# Lévêque entrance law for transport-limited growth

## 1. Problem and result

A carrier gas flows along $x$ between two wide plates at $y=0$ and $y=H$. The lower plate is inert for $x<0$ and is hot and reactive for $x>0$. The upper plate is inert.

Premises:

1. The flow is steady, laminar and fully developed, with uniform density and viscosity and no buoyancy. With $U$ the **mean** velocity and $H$ the **full** gap, $u(y)=6U\,(y/H)(1-y/H)$. The wall shear rate is $\gamma=6U/H$.
2. The precursor is dilute and leaves the flow unchanged. Its number density $C$ has the uniform value $C_0$ on arrival. It obeys Fick's law with constant diffusivity $D$, without thermal diffusion or gas-phase reaction.
3. Growth is transport limited: the hot plate is a perfect sink, $C=0$.
4. Diffusion along $x$ is dropped.
5. The depleted layer is thin compared with $H$. Within it $u$ is replaced by $\gamma y$, and the upper plate is moved to $y\to\infty$.

The steady balance $u\,\partial_xC=D(\partial_x^2C+\partial_y^2C)$ then reduces to

$$\gamma y\,\frac{\partial C}{\partial x}=D\,\frac{\partial^2C}{\partial y^2},\qquad x>0,\ y>0, \tag{1}$$

with

$$C(0,y)=C_0,\qquad C(x,0)=0,\qquad C(x,\infty)=C_0. \tag{2}$$

The deposition flux is counted positive toward the plate: $J(x)=D\,\partial_yC|_{y=0}$. With $\Gamma$ the gamma function, the result to be derived is

$$\boxed{J(x)=\frac{DC_0}{\Gamma(4/3)}\left(\frac{2U}{3HDx}\right)^{1/3}} \tag{3}$$

## 2. First route: similarity solution

**Uniqueness.** Admit solutions whose deficit $C_0-C$ and its gradient decay fast enough in $y$ for the integrals below to converge, with $\int_0^\infty y\,(C_0-C)^2dy\to0$ as $x\to0$. The difference $w$ of two such solutions obeys (1) with zero boundary values. Multiply by $w$ and integrate by parts:

$$\frac{d}{dx}\int_0^\infty\tfrac12\gamma y\,w^2\,dy=-D\int_0^\infty(\partial_yw)^2\,dy\le0.$$

The integral on the left starts at zero, cannot grow and cannot be negative. Hence $w=0$.

**Scaling.** If $C(x,y)$ solves (1) and (2), so does $C(\lambda^3x,\lambda y)$ for any $\lambda>0$: both sides of (1) gain the factor $\lambda^2$, and (2) is unchanged. By uniqueness the two functions coincide. So $C$ depends on position through $y/x^{1/3}$. Write

$$C=C_0f(\eta),\qquad \eta=\frac{y}{\delta(x)},\qquad \delta=\left(\frac{9Dx}{\gamma}\right)^{1/3}=\left(\frac{3HDx}{2U}\right)^{1/3}. \tag{4}$$

The factor 9 is a convention that fixes the layer thickness $\delta$.

**Reduction.** Since $d\delta/dx=\delta/(3x)$,

$$\partial_xC=-\frac{C_0\,\eta f'}{3x},\qquad \partial_y^2C=\frac{C_0f''}{\delta^2}.$$

Insert these in (1) and use $\gamma\delta^3/(3Dx)=3$:

$$f''+3\eta^2f'=0.$$

The wall condition gives $f(0)=0$. The inlet and far-field conditions merge into $f(\infty)=1$.

**Integration.** One integration gives $f'=A\,e^{-\eta^3}$. With $t=\eta^3$, the condition at infinity fixes $A$:

$$\frac1A=\int_0^\infty e^{-\eta^3}d\eta=\frac13\int_0^\infty t^{-2/3}e^{-t}\,dt=\tfrac13\Gamma(1/3)=\Gamma(4/3).$$

Here $\Gamma(4/3)$ = 0.8930. The profile is

$$f(\eta)=\frac{1}{\Gamma(4/3)}\int_0^\eta e^{-\xi^3}d\xi. \tag{5}$$

**Flux.**

$$J=\frac{DC_0f'(0)}{\delta}=\frac{DC_0}{\Gamma(4/3)\,\delta(x)}. \tag{6}$$

With $\delta$ from (4), this is (3).

## 3. Second route: Laplace transform along the flow

**Transform.** The fractional deficit $\theta=1-C/C_0$ obeys (1), with $\theta(0,y)=0$, $\theta(x,0)=1$ and $\theta(x,\infty)=0$. For $s>0$ define

$$\Theta(s,y)=\int_0^\infty e^{-sx}\,\theta(x,y)\,dx.$$

The inlet value vanishes, so $\partial_x\theta$ transforms into $s\Theta$:

$$D\,\partial_y^2\Theta=\gamma s\,y\,\Theta,\qquad \Theta(s,0)=\frac1s,\qquad \Theta(s,\infty)=0.$$

**Airy equation.** Put $z=qy$ with $q=(\gamma s/D)^{1/3}$. Then $\partial_z^2\Theta=z\Theta$, which is solved by the Airy functions $\mathrm{Ai}(z)$ and $\mathrm{Bi}(z)$. The second grows without bound and is excluded. The wall value fixes the amplitude of the first:

$$\Theta=\frac{\mathrm{Ai}(qy)}{s\,\mathrm{Ai}(0)}. \tag{7}$$

**Transformed flux.** The Airy function has the values

$$\mathrm{Ai}(0)=\frac{3^{-2/3}}{\Gamma(2/3)},\qquad \mathrm{Ai}'(0)=-\frac{3^{-1/3}}{\Gamma(1/3)}.$$

Define the transfer coefficient $m(s)$ by $-D\,\partial_y\Theta=m\Theta$ at $y=0$. From (7),

$$m(s)=-Dq\,\frac{\mathrm{Ai}'(0)}{\mathrm{Ai}(0)}=D\,\frac{\Gamma(2/3)}{\Gamma(1/3)}\left(\frac{3\gamma s}{D}\right)^{1/3}.$$

Since $J=-DC_0\,\partial_y\theta|_{y=0}$, the transform of the flux is

$$\tilde J(s)=\frac{C_0\,m(s)}{s}=\frac{DC_0}{\Gamma(1/3)}\left(\frac{3\gamma}{D}\right)^{1/3}\Gamma(2/3)\,s^{-2/3}. \tag{8}$$

**Inversion.** Euler's integral gives

$$\int_0^\infty e^{-sx}x^{-1/3}dx=\Gamma(2/3)\,s^{-2/3}.$$

By Lerch's theorem, two functions that are continuous for $x>0$ and have the same Laplace transform are equal. Therefore

$$J(x)=\frac{DC_0}{\Gamma(1/3)}\left(\frac{3\gamma}{Dx}\right)^{1/3}=\frac{DC_0}{\Gamma(4/3)}\left(\frac{\gamma}{9Dx}\right)^{1/3},$$

where $\Gamma(1/3)=3\,\Gamma(4/3)$ was used. With $\gamma=6U/H$, this is (3).

## 4. What each route assumes

Both routes start from premises 1–5. They use different properties of the problem (1), (2).

| | Similarity | Laplace transform |
|---|---|---|
| Equation | Invariant under $x\to\lambda^3x$, $y\to\lambda y$ | Linear, with coefficients independent of $x$ |
| Boundary data | Invariant under the same stretch; inlet and far-field values equal | Zero deficit at the inlet; wall data that have a transform |
| Regularity | Deficit decays fast enough for the uniqueness proof | $\theta$ bounded; $y$-derivatives commute with the transform; $J$ continuous for $x>0$ and integrable at $x=0$ |
| Source of the exponent $-1/3$ | The symmetry, before any equation is solved | The power $s^{-2/3}$ in (8) |
| Source of the prefactor | Normalisation of $e^{-\eta^3}$ | The ratio $\mathrm{Ai}'(0)/\mathrm{Ai}(0)$ |

### Perfect sink (premise 3)

Replace the sink by a first-order surface reaction with rate constant $k_s$, so that $D\,\partial_yC=k_sC$ at $y=0$. The stretch turns $k_s$ into $\lambda k_s$, and the scaling argument of the first route is lost.

The second route carries through. At the wall $m\Theta=k_s(1/s-\Theta)$, whence

$$\tilde J=\frac{C_0}{s}\,\frac{1}{1/m+1/k_s}.$$

This returns to (8) for $k_s\gg m$. In terms of $x$, carrying the flux (6) takes a wall density $J/k_s$. Premise 3 requires this to be small against $C_0$, that is, $k_s\gg D/\delta$.

### No axial diffusion (premise 4)

Evaluate the dropped term on the solution (5):

$$\frac{\partial_x^2C}{\partial_y^2C}=-\left(\frac{\delta}{x}\right)^2\frac{4-3\eta^3}{27\,\eta}.$$

At fixed $\eta>0$ the ratio scales as $(\delta/x)^2$. Premise 4 therefore requires $\delta\ll x$.

### Thin layer (premise 5)

The full profile $u=\gamma y(1-y/H)$ breaks the stretch symmetry but is independent of $x$. The second route thus gives the first correction. The transformed equation becomes

$$\partial_z^2\Theta=z(1-\epsilon z)\,\Theta,\qquad \epsilon=\frac{1}{qH}.$$

Expand to first order in $\epsilon$, keeping the outer boundary at infinity. Multiply by $\mathrm{Ai}(z)$, integrate by parts twice, and use (7) in the term that carries $\epsilon$:

$$-\left.\frac{\partial_z\Theta}{\Theta}\right|_{z=0}=-\frac{\mathrm{Ai}'(0)}{\mathrm{Ai}(0)}-\frac{\epsilon}{\mathrm{Ai}(0)^2}\int_0^\infty z^2\mathrm{Ai}^2\,dz.$$

The integrand has the antiderivative $\tfrac15\left(z^3\mathrm{Ai}^2-z^2\mathrm{Ai}'^2+2z\,\mathrm{Ai}\,\mathrm{Ai}'-\mathrm{Ai}^2\right)$, so the integral is $\mathrm{Ai}(0)^2/5$. Hence $\tilde J$ changes by $-DC_0/(5Hs)$, and

$$\Delta J=-\frac{DC_0}{5H},\qquad \frac{\Delta J}{J}=-\frac{\Gamma(4/3)}{5}\,\frac{\delta}{H}. \tag{9}$$

To this order the curvature of the velocity profile lowers the flux by the same amount at every $x$.

### Range of positions

With the Péclet number $\mathrm{Pe}=UH/D$, (4) gives $\delta/x=(x_{\min}/x)^{2/3}$ and $\delta/H=(x/x_{\max})^{1/3}$, where

$$x_{\min}=H\left(\frac{3}{2\,\mathrm{Pe}}\right)^{1/2},\qquad x_{\max}=\tfrac23\,\mathrm{Pe}\,H.$$

Premises 4 and 5 together require $x_{\min}\ll x\ll x_{\max}$, and hence $\mathrm{Pe}\gg1$.

## 5. Growth rate and depletion

Let each precursor molecule leave one metal atom in a film that holds $n_f$ metal atoms per unit volume. The local growth rate is

$$G=\frac{J}{n_f}\propto C_0\,U^{1/3}D^{2/3}H^{-1/3}x^{-1/3}.$$

- Doubling $U$ at fixed $C_0$ multiplies $G$ by 1.26.
- The ratio $G(x_2)/G(x_1)=(x_1/x_2)^{1/3}$ contains neither $U$ nor $D$. Within the range of (3), faster flow leaves the relative thickness profile unchanged.
- The singularity at $x=0$ is integrable. The mean flux over a length $L$ is $\tfrac32J(L)$.

The feed per unit width is $UHC_0$. By (4) and (6), the fraction consumed over the length $L$ is

$$\phi=\frac{\tfrac32\,L\,J(L)}{UHC_0}=\frac{1}{\Gamma(4/3)}\left(\frac{\delta(L)}{H}\right)^2. \tag{10}$$

A thin layer thus implies that a small fraction of the precursor is used.

**Model case.** A heavy zirconium alkoxide vapour in N₂ grows an oxide film on the hot plate. Take $H$ = 2 cm, $U$ = 20 cm/s and $C_0$ = 10¹⁵ cm⁻³. The diffusivity $D$ = 0.15 cm²/s and the film's zirconium density $n_f$ = 3 × 10²² cm⁻³ are assumed parameters, so the results are those of the model.

Then Pe = 267, $x_{\min}$ = 0.15 cm and $x_{\max}$ = 356 cm. Equations (3), (4) and (9) give:

| $x$ (cm) | $\delta$ (mm) | $J$ (cm⁻² s⁻¹) | $G$ (nm/s) | $(\delta/x)^2$ | $\Delta J/J$ (%) |
|---|---|---|---|---|---|
| 2 | 3.56 | 4.72 × 10¹⁴ | 0.157 | 0.032 | −3.2 |
| 6 | 5.13 | 3.27 × 10¹⁴ | 0.109 | 0.0073 | −4.6 |
| 16 | 7.11 | 2.36 × 10¹⁴ | 0.0787 | 0.0020 | −6.4 |

At the first position, premise 3 requires $k_s$ to be large against $D/\delta$ = 0.42 cm/s. From the first position to the last, $x$ grows eightfold, $\delta$ doubles and $G$ halves. By (10), a plate of length 16 cm consumes 14 % of the feed.

The position $x$ along the plate sets the growth rate $G$, plotted for the model case with $H$ = 2 cm and $D$ = 0.15 cm²/s: by (3) it falls as $x^{-1/3}$, steeply near the leading edge and slowly downstream. Doubling $U$ from 20 to 40 cm/s raises the whole curve by the factor 1.26 and leaves its shape unchanged. The correction (9), drawn for the slower flow, lowers $G$ by the same 0.0050 nm/s at every $x$.

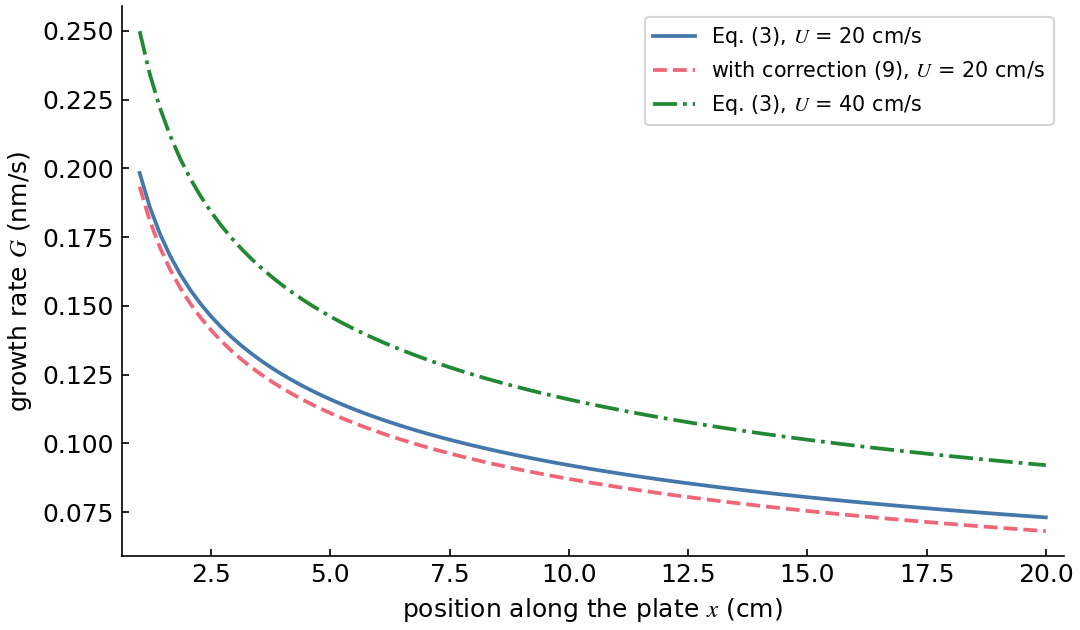

